# Resolvent, trace and determinant of a box, from three sites

**Student:** Take $-d^2/dx^2$ on $0<x<L$, with wave functions that vanish at both walls. Its eigenvalues are $k_n^2$, where $k_n=n\pi/L$ and $n=1,2,\dots$ The Green function, the kernel of the resolvent, is defined by $(-d^2/dx^2-k^2)G=\delta(x-x')$ with the same wall conditions, for $k^2$ not an eigenvalue. Write $x_<$ and $x_>$ for the smaller and larger of $x$ and $x'$. The claims are

$$G(x,x')=\frac{\sin kx_<\,\sin k(L-x_>)}{k\sin kL},\tag{1}$$

$$T=\sum_{n=1}^\infty\frac{1}{k_n^2-k^2}=\frac{1}{2k^2}-\frac{L\cot kL}{2k},\tag{2}$$

$$D=\prod_{n=1}^\infty\left(1-\frac{k^2}{k_n^2}\right)=\frac{\sin kL}{kL},\tag{3}$$

with values at $k=0$ understood as limits. I don't see what entitles us to call these an inverse, a trace and a determinant. There is no matrix.

## The three-site model

**Lecturer:** Then we build one. Cut the box into $P$ intervals of length $a=L/P$, with sites $x_r=ra$ and wall values $\psi_0=\psi_P=0$. Replace the second derivative by $(\psi_{r+1}-2\psi_r+\psi_{r-1})/a^2$. We shall put a perturbation in the middle of the box, and the smallest grid with both a central site and a state that has a node there has three interior sites, so $P=4$. With $z=k^2a^2$ and $c=2-z$, the operator $-d^2/dx^2-k^2$ becomes $M/a^2$, where

$$M=\begin{pmatrix}c&-1&0\\-1&c&-1\\0&-1&c\end{pmatrix},\qquad \det M=c(c^2-2).$$

The determinant vanishes at $z_1=2-\sqrt2$, $z_2=2$ and $z_3=2+\sqrt2$. Call the grid eigenvalues $\kappa_n^2=z_n/a^2$. The cofactors give

$$M^{-1}=\frac{1}{c(c^2-2)}\begin{pmatrix}c^2-1&c&1\\c&c^2&c\\1&c&c^2-1\end{pmatrix}.$$

On the grid an integral becomes $a$ times a sum, and the delta function becomes $\delta_{rs}/a$. The Green function is therefore $G_{rs}=a\,(M^{-1})_{rs}$.

**Student:** Those entries are ratios of polynomials. Equation (1) is made of sines.

**Lecturer:** Put $c=2\cos\theta$ and define $u_r=\sin r\theta/\sin\theta$. The addition theorem gives $u_{r+1}=c\,u_r-u_{r-1}$, with $u_0=0$ and $u_1=1$, so

$$u_2=c,\qquad u_3=c^2-1,\qquad u_4=c(c^2-2).$$

Now read the matrix again. With $r_<$ and $r_>$ the smaller and larger site index, each of its nine entries is

$$(M^{-1})_{rs}=\frac{u_{r_<}\,u_{P-r_>}}{u_P},\qquad \det M=u_P.\tag{4}$$

The $u_r$ are polynomials in $c$, so this holds for complex $\theta$ too, and negative $k^2$ is included.

**Student:** Nine entries could agree by accident. Why should (4) hold for larger $P$?

**Lecturer:** Fix the column $s$. For $r\le s$ it is proportional to $u_r$, which obeys the recurrence and vanishes at the left wall. For $r\ge s$ it is proportional to $u_{P-r}$, which obeys the recurrence and vanishes at the right wall. Every row of $M$ other than row $s$ therefore gives zero on this column. Row $s$ gives

$$\frac{u_{s+1}u_{P-s}-u_su_{P-s-1}}{u_P}=1,$$

by the product formula for two sines. Expanding $\det M$ along its last row reproduces the same recurrence with the same starting values, so the determinant is $u_P$.

Write $\theta=qa$, so that $k=(2/a)\sin(qa/2)$. Then

$$G_{rs}=\frac{\sin qx_<\,\sin q(L-x_>)}{[\sin(qa)/a]\,\sin qL}.\tag{5}$$

This is (1) with two replacements: $q$ for $k$ inside the sines, and $\sin(qa)/a$ for the prefactor $k$. Both tend to $k$ as $a\to0$ at fixed $k$.

You can also verify (1) directly. It vanishes at the walls, is continuous, and solves the homogeneous equation on either side of $x'$. Its slope changes there by

$$-\frac{\sin kx'\cos k(L-x')+\cos kx'\sin k(L-x')}{\sin kL}=-1,$$

which supplies the delta function with the required sign.

## Trace and determinant

**Student:** I accept the inverse. But the determinant should be the product of $k_n^2-k^2$, and those factors grow like $n^2$. That product diverges.

**Lecturer:** It does, and (3) is defined as a ratio: the determinant at $k$ divided by the determinant at $k=0$. On the grid $u_P=P$ at $k=0$. For three sites,

$$D_4=\prod_{n=1}^3\left(1-\frac{z}{z_n}\right)=\frac{c(c^2-2)}{4}=1-\frac52z+\frac32z^2-\frac14z^3.$$

The subscript counts intervals. The trace is the sum of the diagonal entries, and equally the sum of the eigenvalues of the inverse:

$$T_4=a\sum_{r=1}^3G_{rr}=a^2\,\frac{3c^2-2}{c(c^2-2)}=\sum_{n=1}^3\frac{1}{\kappa_n^2-k^2}.$$

The numerator $3c^2-2$ is the derivative of the denominator with respect to $c$. This is the relation $T_P=-d\ln D_P/d(k^2)$, which follows for any $P$ by differentiating the product factor by factor. Using $d(k^2)=2\sin\theta\,d\theta/a^2$,

$$D_P=\frac{\sin P\theta}{P\sin\theta},\qquad T_P=\frac{a^2\,(\cot\theta-P\cot P\theta)}{2\sin\theta}.\tag{6}$$

As $P\to\infty$ at fixed $k$ and $L$, both $P\theta$ and $P\sin\theta$ tend to $kL$. The two expressions in (6) become the right sides of (3) and (2). Integrating (1) along its diagonal gives the same trace:

$$\int_0^LG(x,x)\,dx=\int_0^L\frac{\cos k(2x-L)-\cos kL}{2k\sin kL}\,dx=\frac{1}{2k^2}-\frac{L\cot kL}{2k}.$$

At $kL$ = 2, equations (5) and (6) compare with (1) to (3) as follows.

| Model | $G(L/2,L/2)/L$ | Trace divided by $L^2$ | Determinant ratio |
|---|---|---|---|
| 3 sites | 0.4118 | 0.2416 | 0.4648 |
| 7 sites | 0.3947 | 0.2399 | 0.4571 |
| 15 sites | 0.3907 | 0.2395 | 0.4553 |
| Continuous box | 0.3894 | 0.2394 | 0.4546 |

**Student:** You have taken the limit of the closed forms, but the sum and the product worry me. The zeros of $u_P$ lie at $\theta=n\pi/P$, so

$$\kappa_n=\frac2a\sin\frac{n\pi}{2P},\qquad n=1,\dots,P-1.$$

For the highest level, $\kappa_n/k_n$ tends to $2/\pi$. Refining the grid never repairs the top of the spectrum. Why should a sum over all levels come out right?

**Lecturer:** Because the upper levels can be bounded independently of $P$. Jordan's inequality, $\sin v\ge2v/\pi$ for $0\le v\le\pi/2$, gives $\kappa_n\ge2n/L$. For $n>|k|L$ it follows that

$$\left|\frac{1}{\kappa_n^2-k^2}\right|\le\frac{L^2}{3n^2},\qquad \left|\frac{k^2}{\kappa_n^2}\right|\le\frac{|k|^2L^2}{4n^2}.$$

Both bounds are summable, and at each fixed $n$ we have $\kappa_n\to k_n$. These are the conditions of Tannery's theorem, which lets us take the limit term by term in the sum and factor by factor in the product. That proves (2) and (3).

## The zeta values

**Student:** And how can three sites know anything about $\zeta(2j)=\sum_n n^{-2j}$?

**Lecturer:** First expand the continuous box. For $|k|<\pi/L$, each term of (2) is a geometric series in $k^2/k_n^2$. The double sum converges absolutely, so

$$T=\sum_{j=1}^\infty\zeta(2j)\left(\frac L\pi\right)^{2j}k^{2j-2}.$$

Insert $\cot v=1/v-v/3-v^3/45-2v^5/945-\cdots$ on the right side of (2). The $1/k^2$ terms cancel and leave

$$T=\frac{L^2}{6}+\frac{k^2L^4}{90}+\frac{k^4L^6}{945}+\cdots$$

Matching powers gives $\zeta(2)=\pi^2/6$, $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$, and each further power gives the next even value.

Now do the same with three sites:

$$\frac{T_4}{a^2}=\sum_{j=1}^\infty z^{j-1}\sum_{n=1}^3z_n^{-j}=\frac52+\frac{13}{4}z+\frac{41}{8}z^2+\cdots$$

The grid counterpart of $\zeta(2j)$ is $Z_j=\sum_n(\pi/\kappa_nL)^{2j}=(\pi/P)^{2j}\sum_nz_n^{-j}$.

| $j$ | $Z_j$, three sites | $\zeta(2j)$ |
|---|---|---|
| 1 | 1.5421 | 1.6449 |
| 2 | 1.2366 | 1.0823 |
| 3 | 1.2029 | 1.0173 |

**Student:** The first is too small and the other two are too large. That looks like a sign error.

**Lecturer:** Two effects compete. The grid omits the levels with $n\ge P$, which lowers the sum, and it has $\kappa_n<k_n$, which raises each retained term. Equation (6) tells us which wins. Expand

$$-\ln D_P=\frac{P^2-1}{6}\theta^2+\frac{P^4-1}{180}\theta^4+\cdots,\qquad \theta^2=z+\frac{z^2}{12}+\cdots,$$

and compare with $-\ln D_P=z\sum_n z_n^{-1}+\tfrac12z^2\sum_n z_n^{-2}+\cdots$ The result is

$$Z_1=\frac{\pi^2}{6}\left(1-\frac1{P^2}\right),\qquad Z_2=\frac{\pi^4}{90}\left(1-\frac1{P^2}\right)\left(1+\frac{7}{2P^2}\right).$$

For every $P\ge2$, $Z_1$ lies below its limit and $Z_2$ above it. With three sites, $Z_1$ falls short by one part in sixteen.

## A sheet of heteroatoms in a quantum well

**Student:** So far we have repackaged levels that I already knew. What does the resolvent give me that is new?

**Lecturer:** The levels of a box with a point perturbation. Take a model semiconductor quantum well with a plane of foreign atoms at its centre. The premises are independent electrons in one parabolic band of mass $m^*$, infinite walls, and zero momentum along the plane. Energy is measured from the band bottom, so $E=\hbar^2k^2/2m^*$. Represent the sheet by the potential $g\,\delta(x-L/2)$, and put $\lambda=2m^*g/\hbar^2$.

On the grid the sheet adds $g/a$ to the energy of the central site $s$, which adds $b=\lambda a$ to $M_{ss}$. A determinant is linear in each entry, so it gains $b$ times the cofactor $(M^{-1})_{ss}\det M$. Keeping the unperturbed normalisation,

$$D_P^{\lambda}=D_P\,(1+\lambda G_{ss}).\tag{7}$$

For three sites $G_{22}=ac/(c^2-2)$, and

$$D_4^\lambda=\tfrac14\,c\,(c^2+bc-2).$$

The perturbed levels are its zeros:

$$z_{1,3}^\lambda=2+\frac b2\mp\sqrt{2+\frac{b^2}{4}},\qquad z_2^\lambda=2.\tag{8}$$

For the continuous box, (1) gives $G(L/2,L/2)=\tan(kL/2)/2k$. With $w=kL/2$, the limit of (7) through even $P$ is

$$D^\lambda=\frac{\sin w}{w}\left(\cos w+\frac{\lambda L}{4}\,\frac{\sin w}{w}\right).\tag{9}$$

**Student:** If I had just solved $1+\lambda G_{ss}=0$, I would have lost the level $z=2$.

**Lecturer:** That is the reason for keeping the factor $D_P$. The state $(1,0,-1)/\sqrt2$ vanishes at the sheet, so its pole is absent from $G_{22}$ and its zero survives in (7). In (9) the factor $\sin w$ does the same for all states of even $n$. The remaining levels satisfy

$$w\cot w=-\frac{\lambda L}{4}.\tag{10}$$

As a check, take $\sin kx$ in the left half and its mirror image in the right half. The sheet requires a slope jump of $\lambda\psi(L/2)$, so $-2k\cos w=\lambda\sin w$, which is (10).

**Student:** Give me numbers. I doubt that three sites can follow this.

**Lecturer:** Assume for the model a width $L$ = 10 nm, a mass $m^*$ = 0.07 $m_e$, with $m_e$ the free-electron mass, and an attractive strength $g$ = −0.1 eV nm. Then $\lambda L$ = −1.84 and $b$ = −0.459. For $-4<\lambda L<0$, the first two positive roots of (10) lie in $(0,\pi/2)$ and $(\pi,3\pi/2)$. Here they are 1.207 and 4.613. Equations (8) and (10) give these energies of the model, in meV.

| $n$ | Three sites, no sheet | Three sites, with sheet | Box, no sheet | Box, with sheet |
|---|---|---|---|---|
| 1 | 51.0 | 29.4 | 53.7 | 31.7 |
| 2 | 174.2 | 174.2 | 214.9 | 214.9 |
| 3 | 297.3 | 278.9 | 483.5 | 463.3 |

The sheet lowers the ground level by 21.6 meV on three sites and by 22.0 meV in the box. Since the second level stays fixed, the separation of the first two levels grows by those amounts.

**Student:** Without the sheet, the third grid level is 39 per cent too low. Yet it drops by 18.4 meV against 20.1 meV in the box, a discrepancy of 8.7 per cent. Why is the shift better than the level?

**Lecturer:** The first-order shift depends on the probability density at the sheet, and the two models share it. The grid states $(1,\pm\sqrt2,1)/2$ have weight $1/2$ on the central site, hence density $1/2a=2/L$. The box states $\sqrt{2/L}\,\sin k_nx$ of odd $n$ have the same density at the centre. Both models therefore give the first-order shift $2g/L$ = −20 meV, and their shifts begin to differ at second order in $g$.

**Student:** Is there any perturbed result for which three sites and the box agree to all orders in $g$?

**Lecturer:** The strength at which the ground level reaches the band bottom. At $k=0$ we have $u_r=r$, and (4) gives

$$G_{rs}=\frac{x_<\,(L-x_>)}{L}.$$

The spacing has dropped out, and this is the $k\to0$ limit of (1). At the centre it equals $L/4$, so $D^\lambda$ and every $D_P^\lambda$ with even $P$ take the value $1+\lambda L/4$ at zero energy. They vanish at $\lambda L=-4$. For three sites that means $b=-1$, and (8) indeed gives $z_1^\lambda=\tfrac32-\tfrac32=0$. The critical strength is

$$g_c=-\frac{2\hbar^2}{m^*L},$$

or −0.218 eV nm for the assumed well. A more attractive sheet pulls the ground level below the band bottom, on three sites and in the continuous box alike.

Compare the ground level on three sites, from (8), with that of the box, the lowest zero of (9), plotted against $g$ for $L$ = 10 nm and $m^*$ = 0.07 $m_e$. Both curves leave $g=0$ with the first-order slope $2/L$ and then bend downward, away from the straight line that gives the box level to first order. The three-site level starts below the box level and lies above it for strong attraction, and the two cross exactly at the band bottom, at $g_c$ = −0.218 eV nm.

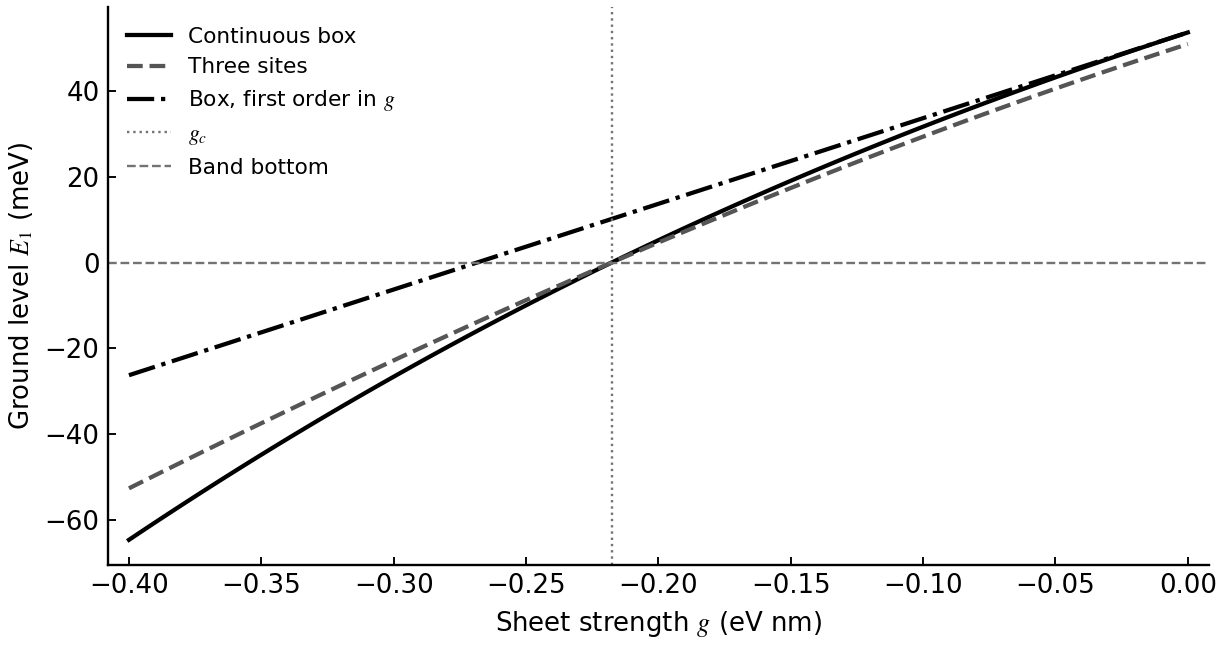

